# Reading phonon mean free paths backwards: an inverse problem for a germanium channel region

The accumulated thermal conductivity $K(L)$ is the part of the bulk conductivity carried by phonons whose mean free path is below $L$. This guide infers a phonon speed and a scattering strength from six values of $K(L)$, and then follows the errors of those values into the answer. At each **Predict** stop, cover what follows and write down your answer first.

## 1. The data

A mode-resolved transport calculation for a germanium channel region at 400 K returns the values below. They are made for this exercise and rounded as data are.

| $i$ | cutoff $L_i$ (nm) | $K_i$ (W/(m K)) |
|---|---|---|
| 1 | 25 | 20.3 |
| 2 | 50 | 25.6 |
| 3 | 100 | 30.2 |
| 4 | 200 | 33.2 |
| 5 | 400 | 34.7 |
| 6 | 800 | 36.6 |

Each $K_i$ has the standard error $\sigma$ = 0.3 W/(m K), rounding included. The six errors are independent, and the cutoffs and the temperature are taken as known.

One material value enters: the Debye temperature of germanium, $\Theta$ = 373 K (compiled value, Råsander 2015). It sets the highest phonon frequency of the model,

$$\omega_D=\frac{k_B\Theta}{\hbar},$$

which is 4.88 × 10¹³ rad/s. For its standard error we take an assumed 5 K, independent of the errors in $K_i$.

## 2. The model

The premises are these:

- Three phonon branches share one speed $v$, with $\omega=vq$ up to $\omega_D$. Their density of modes per volume and angular frequency is $g(\omega)=3\omega^2/(2\pi^2v^3)$.
- Each mode has the classical heat capacity $k_B$.
- Umklapp scattering sets the rate $1/\tau=BT\omega^2$, with one constant $B$.
- Transport is isotropic and follows the relaxation-time form, so each frequency interval contributes $\tfrac13 k_B\,g\,v^2\tau\,d\omega$ to the conductivity.

The unknowns are $v$ and $B$.

**Predict.** Low frequencies have few modes but long lifetimes. Which frequencies contribute most to the conductivity?

Insert $g$ and $\tau$:

$$\frac13\,k_B\,\frac{3\omega^2}{2\pi^2v^3}\,v^2\,\frac{1}{BT\omega^2}=\frac{k_B}{2\pi^2vBT}.$$

The two factors $\omega^2$ cancel. Equal frequency intervals contribute equally, from zero to $\omega_D$. The total conductivity is therefore

$$\kappa=\frac{k_B\,\omega_D}{2\pi^2vBT}.$$

**Predict.** The mean free path is $\Lambda=v\tau=v/(BT\omega^2)$. Does the condition $\Lambda<L$ select the low or the high frequencies?

It selects the high ones, $\omega>\omega_L$ with $\omega_L=\sqrt{v/(BTL)}$. The shortest path belongs to $\omega_D$:

$$L_{\min}=\frac{v}{BT\omega_D^2},\qquad \frac{\omega_L}{\omega_D}=\sqrt{\frac{L_{\min}}{L}}.$$

Since the contribution is uniform in frequency, the share of $\kappa$ below $L$ is the fraction of the frequency axis between $\omega_L$ and $\omega_D$:

$$\frac{K(L)}{\kappa}=1-\sqrt{\frac{L_{\min}}{L}},\qquad L\ge L_{\min}.$$

For $L<L_{\min}$ the share is zero.

## 3. Turning the curve into a line

**Predict.** Against which function of $L$ should $K$ be plotted so that the model becomes a straight line?

The cutoff enters through $L^{-1/2}$. Choose the reference length $L_0$ = 100 nm and define $x=\sqrt{L_0/L}$, which has no unit. Then

$$K=a-b\,x,\qquad a=\kappa,\qquad b=\kappa\sqrt{\frac{L_{\min}}{L_0}}.$$

The intercept at $x=0$, where $L\to\infty$, is the total conductivity. The ratio of slope to intercept gives the shortest path:

$$L_{\min}=L_0\left(\frac ba\right)^2.$$

All errors $\sigma$ are equal, so we minimise the unweighted sum $\sum_i(K_i-a+bx_i)^2$. Let a bar denote the mean over the six points, and let $S=\sum_i(x_i-\bar x)^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives

$$b=-\frac1S\sum_i(x_i-\bar x)(K_i-\bar K),\qquad a=\bar K+b\,\bar x.$$

For the data, $\bar x$ = 0.996, $\bar K$ = 30.1 W/(m K) and $S$ = 1.93. The fit gives

- $a$ = 40.0 W/(m K),
- $b$ = 9.91 W/(m K).

| $i$ | $x_i$ | fitted $K$ (W/(m K)) | data minus fit (W/(m K)) |
|---|---|---|---|
| 1 | 2 | 20.15 | 0.15 |
| 2 | 1.41 | 25.95 | -0.35 |
| 3 | 1 | 30.06 | 0.14 |
| 4 | 0.707 | 32.96 | 0.24 |
| 5 | 0.500 | 35.01 | -0.31 |
| 6 | 0.354 | 36.46 | 0.14 |

Let $\chi^2$ be the sum of the squared residuals divided by $\sigma^2$. If the line holds and the errors are as stated, its expected value is the number of points minus the number of fitted parameters, $6-2=4$. The data give $\chi^2$ = 3.80, within 1 of that expectation.

**Predict.** Could we have skipped the fit and taken the last value, $K_6$, as $\kappa$?

The line says that $\kappa-K(L_6)=b\,x_6$, which is 3.50 W/(m K). This is more than ten times $\sigma$. The paths beyond the largest cutoff carry heat that the last value leaves out, and the extrapolation to $x=0$ restores it.

The accumulated conductivity $K$ at 400 K is plotted against $x=\sqrt{L_0/L}$, with $L_0$ = 100 nm, for the six data points and the fitted line. The points lie close to the line, which continues to the left of the last cutoff and reaches $\kappa$ = 40.0 W/(m K) at $x=0$, clearly above the level of $K_6$.

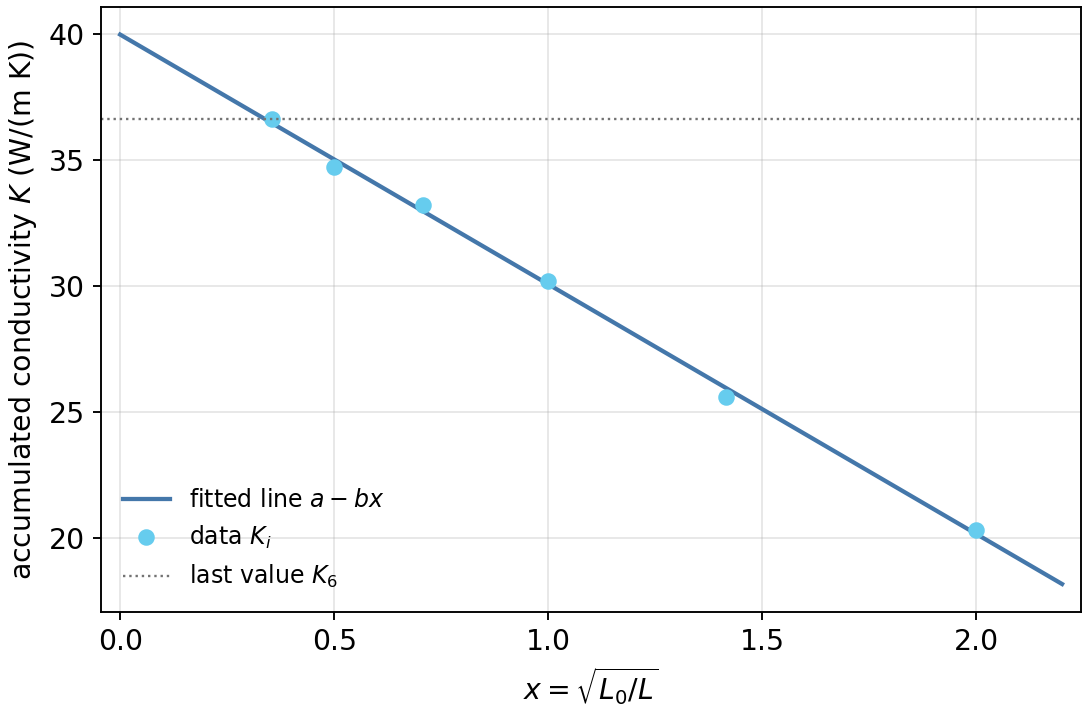

## 4. From the line to the microscopic parameters

The shortest path follows at once: $L_{\min}$ = 6.15 nm. It lies below every cutoff in the table, as the formula for $K(L)$ requires.

**Predict.** We know $\kappa$, $L_{\min}$ and $\omega_D$. Which combination of $\kappa$ and $L_{\min}$ removes $B$?

Both are proportional to $1/B$, so their ratio is free of it:

$$\frac{\kappa}{L_{\min}}=\frac{k_B\omega_D^3}{2\pi^2v^2}
\quad\Longrightarrow\quad
v=\sqrt{\frac{k_B\omega_D^3L_{\min}}{2\pi^2\kappa}}.$$

The definition of $L_{\min}$ then gives

$$B=\frac{v}{L_{\min}T\omega_D^2}.$$

The inferred values are

- $v$ = 3540 m/s,
- $B$ = 6.04 × 10⁻¹⁹ s/K.

They are parameters of the model sample, since the conductivities were made for the exercise.

To check the inversion, put $v$ and $B$ back into the two forward formulas of Section 2. They return the fitted $\kappa$ and $L_{\min}$.

## 5. How the errors carry through

### Errors of intercept and slope

Because $\sum_i(x_i-\bar x)=0$, the slope can be written as a weighted sum of the data:

$$b=-\frac1S\sum_i(x_i-\bar x)K_i.$$

Independent errors add in variance, so

$$\operatorname{var}(b)=\frac{\sigma^2}{S^2}\sum_i(x_i-\bar x)^2=\frac{\sigma^2}{S}.$$

The covariance of $\bar K$ and $b$ is proportional to $\sum_i(x_i-\bar x)$ and vanishes. From $a=\bar K+b\bar x$ we then obtain

$$\operatorname{var}(a)=\sigma^2\left(\frac16+\frac{\bar x^2}{S}\right),\qquad
\operatorname{cov}(a,b)=\frac{\sigma^2\bar x}{S}.$$

The standard errors are 0.25 W/(m K) for $a$ and 0.22 W/(m K) for $b$.

**Predict.** The covariance is positive: an intercept that comes out too high tends to come with a slope $b$ that is too high. Does this make the error of $L_{\min}\propto(b/a)^2$ larger or smaller than it would be without covariance?

### Errors of the inferred parameters

Write each result as a power law in $a$ and $b$. Inserting $L_{\min}=L_0(b/a)^2$ into the formulas of Section 4 gives

$$v=b\,a^{-3/2}\sqrt{\frac{k_B\omega_D^3L_0}{2\pi^2}},\qquad
B=\frac{a^{1/2}}{b\,T}\sqrt{\frac{k_B}{2\pi^2L_0\omega_D}}.$$

For a quantity $Q\propto a^pb^q$, small errors obey $\delta Q/Q=p\,\delta a/a+q\,\delta b/b$. To this first order the relative variance is

$$\left(\frac{\sigma_Q}{Q}\right)^2=p^2\frac{\operatorname{var}(a)}{a^2}+q^2\frac{\operatorname{var}(b)}{b^2}+2pq\,\frac{\operatorname{cov}(a,b)}{ab}.$$

In all three results $p$ and $q$ have opposite signs. The last term is then negative, and the covariance makes each error smaller. That answers the question above.

| result | $p$ | $q$ | relative error from the $K_i$ (percent) |
|---|---|---|---|
| $L_{\min}$ | $-2$ | $2$ | 3.3 |
| $v$ | $-3/2$ | $1$ | 1.4 |
| $B$ | $1/2$ | $-1$ | 1.9 |

### The error of the Debye temperature

**Predict.** Which of the three results does an error in $\Theta$ leave untouched?

It leaves $L_{\min}$ untouched, because that comes from the line alone. The power laws above show $v\propto\Theta^{3/2}$ and $B\propto\Theta^{-1/2}$. The relative error of $\Theta$ therefore enters $v$ with the factor $3/2$ and $B$ with the factor $1/2$. It is independent of the fit errors, so the contributions add in squares:

$$\left(\frac{\sigma_v}{v}\right)^2_{\rm tot}=\left(\frac{\sigma_v}{v}\right)^2_{K}+\frac94\left(\frac{\sigma_\Theta}{\Theta}\right)^2,\qquad
\left(\frac{\sigma_B}{B}\right)^2_{\rm tot}=\left(\frac{\sigma_B}{B}\right)^2_{K}+\frac14\left(\frac{\sigma_\Theta}{\Theta}\right)^2.$$

The inferred parameters with their total standard errors are

- $L_{\min}$ = 6.15 nm, standard error 0.21 nm;
- $v$ = 3540 m/s, standard error 88 m/s;
- $B$ = 6.04 × 10⁻¹⁹ s/K, standard error 1.2 × 10⁻²⁰ s/K.

For $v$ the Debye temperature contributes more than the conductivities do; for $B$ it contributes less.

## 6. A bias that the residuals may hide

The model gives every mode the heat capacity $k_B$. Suppose instead that the data contain the Bose-Einstein heat capacity $k_B\,c(y)$, where

$$y=\frac{\hbar\omega}{k_BT},\qquad c(y)=\left[\frac{y/2}{\sinh(y/2)}\right]^2 .$$

**Predict.** The factor $c$ is below 1 for every $y>0$ and falls with frequency. Will the classical inversion then return a speed that is too high or too low?

Let $u=\omega/\omega_D$, so that $y=u\,\Theta/T$. The classical contribution is uniform in $u$, and with the same scattering rate the accumulated conductivity becomes

$$K^{Q}(L_i)=\kappa\int_{u_i}^{1}c\!\left(\frac{u\,\Theta}{T}\right)du,\qquad u_i=\sqrt{\frac{L_{\min}}{L_i}}.$$

Here $\kappa$ still denotes the classical total. Take the inferred parameters as the true ones, compute the six values $K^Q(L_i)$, and fit them with the classical line. The intercept comes out lower by 2.4 percent and the slope $b$ by 0.69 percent.

Since $v\propto b\,a^{-3/2}$, the larger loss in $a$ wins, and the returned speed is too high by 3.1 percent. This exceeds the error that the scatter of the $K_i$ causes in $v$. The returned $B\propto a^{1/2}/b$ is too low by 0.54 percent.

The standard errors of Section 5 thus hold under the premise of classical modes. If the data contain the Bose-Einstein factor, $c$ belongs in the fitted function.

## 7. Practice

**Problem 1.** Below which mean free path is half of the conductivity carried? What share of the bulk conductivity belongs to paths longer than a channel length of 40 nm?

*Solution.* Setting $1-\sqrt{L_{\min}/L}=1/2$ gives $L=4L_{\min}$, which is 24.6 nm. The share above a length $L$ is $\sqrt{L_{\min}/L}$, here 39.2 percent. A square root halves a relative error, so this share has the relative error 1.7 percent.

**Problem 2.** Infer the heat capacity per volume, $C$, of the model sample. How does its error compare with that of $v$?

*Solution.* Integrating $k_Bg(\omega)$ up to $\omega_D$ gives

$$C=\frac{k_B\omega_D^3}{2\pi^2v^3}=\frac{\kappa}{vL_{\min}}.$$

The value is 1.84 × 10⁶ J/(m³ K). At fixed $\omega_D$, $C\propto v^{-3}$, so the scatter of the $K_i$ gives $C$ three times the relative error that it gives $v$: 4.3 percent. For the Debye temperature, $C\propto\Theta^3v^{-3}$ and $v\propto\Theta^{3/2}$ combine to $C\propto\Theta^{-3/2}$. The total relative error is 4.8 percent.

**Problem 3.** Suppose that all six $K_i$ are too high by the same 4 percent. Which results change?

*Solution.* Both $a$ and $b$ are multiplied by a common factor $f$. Their ratio stays the same, and so does $L_{\min}$. The power laws give $v\propto f\,f^{-3/2}=f^{-1/2}$ and $B\propto f^{1/2}f^{-1}=f^{-1/2}$. Both come out too low by 1.9 percent. The residuals are multiplied by $f$ as well, so a common scale error leaves the data on a straight line.